# Does the reaction stop when the glass forms?

**Student:** An epoxy resist is baked at 65 °C to limit stress, and I am told its crosslinking conversion has a ceiling. Which premise puts the ceiling there?

**Lecturer:** Let $p$ be the fraction of epoxy groups that have reacted. Let $T_0$ and $T_1$ be the glass transition temperatures at $p=0$ and $p=1$, and let $T$ be the bake temperature, with $T_0<T<T_1$. The first premise is the DiBenedetto law with a constant $b$, which I take between 0 and 1:

$$\frac{T_g(p)-T_0}{T_1-T_0}=\frac{bp}{1-(1-b)p}.$$

The second premise is that reaction stops when $T_g=T$. Set the left side equal to $y=(T-T_0)/(T_1-T_0)$ and solve $y-(1-b)yp=bp$:

$$p_*=\frac{y}{b+(1-b)y}.$$

**Student:** The first premise relates $T_g$ to $p$ and contains no rate. So the stop comes entirely from the second.

**Lecturer:** Yes. It enters at the moment we replace $T_g$ by $T$. Written as kinetics, with constant temperature and constant acid concentration, it says

$$\frac{dp}{dt}=k(1-p)\,m,$$

with $m=1$ for $T_g<T$ and $m=0$ from $T_g=T$ on.

**Student:** I object to that jump to zero. What if the glass slows the reaction gradually?

**Lecturer:** Then replace the jump by a decay. Keep $m=1$ up to $T_g=T$, and beyond it take

$$m=e^{-(T_g-T)/s}.$$

The new premise is that the rate factor drops by a factor $e$ for each rise $s$ of $T_g$ above $T$. The old premise is the limit $s\to0^+$.

**Student:** But now $m$ is positive everywhere. You have lost the ceiling altogether.

**Lecturer:** As a limit for infinite time, yes: $T_g$ cannot exceed $T_1$, so $m$ stays above a positive bound and $p$ tends to 1. For a bake of finite length we can still ask how far $p$ gets past $p_*$. Before vitrification $m=1$, so $p_*$ is reached at

$$t_v=-\frac{\ln(1-p_*)}{k}.$$

Let $\tau$ be the bake time left after $t_v$. Separating variables gives

$$k\tau=\int_{p_*}^{p}\frac{e^{[T_g(p')-T]/s}}{1-p'}\,dp'.$$

**Student:** That integral does not give me $p$ directly.

**Lecturer:** For small $s$ its leading part does. Near $p_*$ write $T_g-T\approx g\,(p-p_*)$. Differentiating the DiBenedetto law and inserting $p_*$ gives

$$g=\left.\frac{dT_g}{dp}\right|_{p_*}=\frac{(T_1-T_0)\,[b+(1-b)y]^2}{b}.$$

Also replace $1-p'$ by $1-p_*$. The integral becomes elementary:

$$k\tau=\frac{s}{g(1-p_*)}\left[e^{g(p-p_*)/s}-1\right].$$

Solving for the overshoot $\Delta p=p-p_*$ gives the first correction:

$$\boxed{\Delta p=\frac{s}{g}\ln(1+\theta),\qquad \theta=\frac{g\,k(1-p_*)\,\tau}{s}}$$

**Student:** You linearised an exponent. A small error there could become a large one in the integral.

**Lecturer:** Check it with $x=g\,\Delta p/s$. The linear term of the exponent is $x$, and the next term is of order $s x^2/(T_1-T_0)$. At fixed $\tau$, $x$ grows like $\ln(1/s)$ as $s\to0^+$, so $s x^2$ still goes to zero. The boxed term is therefore the leading one.

**Student:** And at finite $s$, on which side does it err?

**Lecturer:** It errs high. The second derivative of the DiBenedetto law is

$$\frac{d^2T_g}{dp^2}=\frac{2b(1-b)(T_1-T_0)}{[1-(1-b)p]^3}>0,$$

so $T_g$ lies above its tangent for $p>p_*$. In addition, $1/(1-p')$ exceeds $1/(1-p_*)$. Both approximations make the integrand too small, so they understate the time needed to reach a given $p$. At a given time they overstate $p$.

**Student:** Then give me numbers for 65 °C.

**Lecturer:** We need a model resist. I assume $T_0=$ 325 K, $T_1=$ 475 K, $b=$ 0.4, $k=$ 0.01 s$^{-1}$ and a total bake time of 300 s. The bake temperature is 338.15 K, so

- $y=$ 0.0877 and $p_*=$ 0.194;
- $g=$ 76.8 K per unit conversion;
- $t_v=$ 21.5 s, which leaves $\tau=$ 278 s.

**Student:** You have not given $s$, and the whole correction hangs on it.

**Lecturer:** It does, so I assume three values. The last column solves the full integral for $p$ numerically, without linearising.

| Assumed $s$ (K) | $\theta$ | First correction $\Delta p$ | $\Delta p$ from full integral |
|---:|---:|---:|---:|
| 1 | 172 | 0.0671 | 0.0643 |
| 2 | 86.2 | 0.116 | 0.108 |
| 4 | 43.1 | 0.197 | 0.174 |

**Student:** Take the middle row. The ceiling was $p_*=$ 0.194, and the overshoot is more than half of that!

**Lecturer:** Yes, in this model. The full integral puts the final conversion at 0.302 instead of 0.194. The first correction exceeds the full overshoot by 7.7 percent, on the side we derived.

**Student:** So the film ends with a glass transition above the bake temperature?

**Lecturer:** By 8.95 K in the middle row. The sharp-stop premise sets that difference to zero.

**Student:** Then a longer bake should push the conversion up as far as I like.

**Lecturer:** Toward 1, but ever more slowly, since both $1-p$ and $m$ fall as $p$ grows beyond $p_*$. Double $\tau$ in the boxed formula. The added conversion is

$$\frac{s}{g}\ln\frac{1+2\theta}{1+\theta}<\frac{s}{g}\ln2.$$

For the middle row this bound is 0.0180. The first correction thus turns the fixed ceiling into one that creeps upward with the logarithm of time once $\theta\gg1$.

Both curves keep climbing above the sharp-stop ceiling $p_*$ as the bake is lengthened, and the first correction stays above the full integral. They show the conversion against the total bake time, on a logarithmic time axis, for $s=$ 2 K and a bake at 65 °C, with $T_0$, $T_1$, $b$ and $k$ as assumed above.

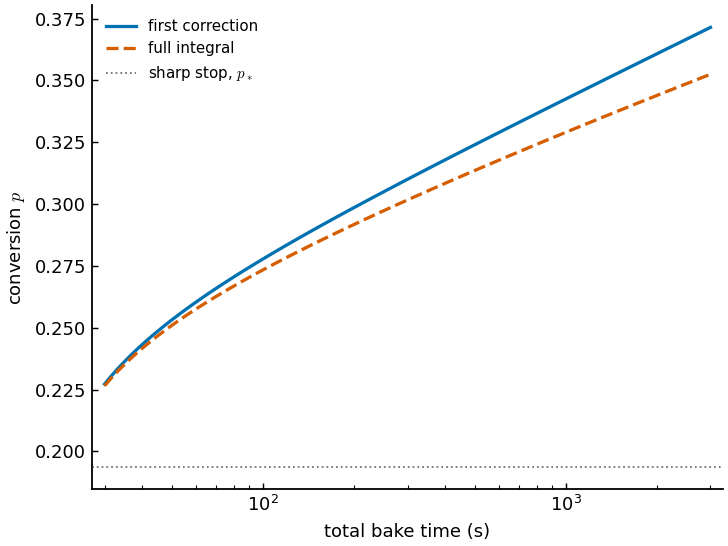

**Student:** And if the bake ends just after vitrification?

**Lecturer:** Then $\theta\ll1$, and $\ln(1+\theta)\approx\theta$ gives $\Delta p\approx k(1-p_*)\tau$. The parameter $s$ cancels: the reaction is still running at the rate it had when it reached $p_*$. The slowdown sets in when $\theta$ is of order 1, which means a time of order $s/[g\,k(1-p_*)]$ after vitrification. For the middle row that time is 3.23 s, far shorter than the 278 s that remain.

**Student:** So what may I still call $p_*$?

**Lecturer:** The conversion at which the film vitrifies. That follows from the DiBenedetto law alone. To call it the final conversion as well, you need the sharp stop, or an overshoot $(s/g)\ln(1+\theta)$ that is small compared with $p_*$.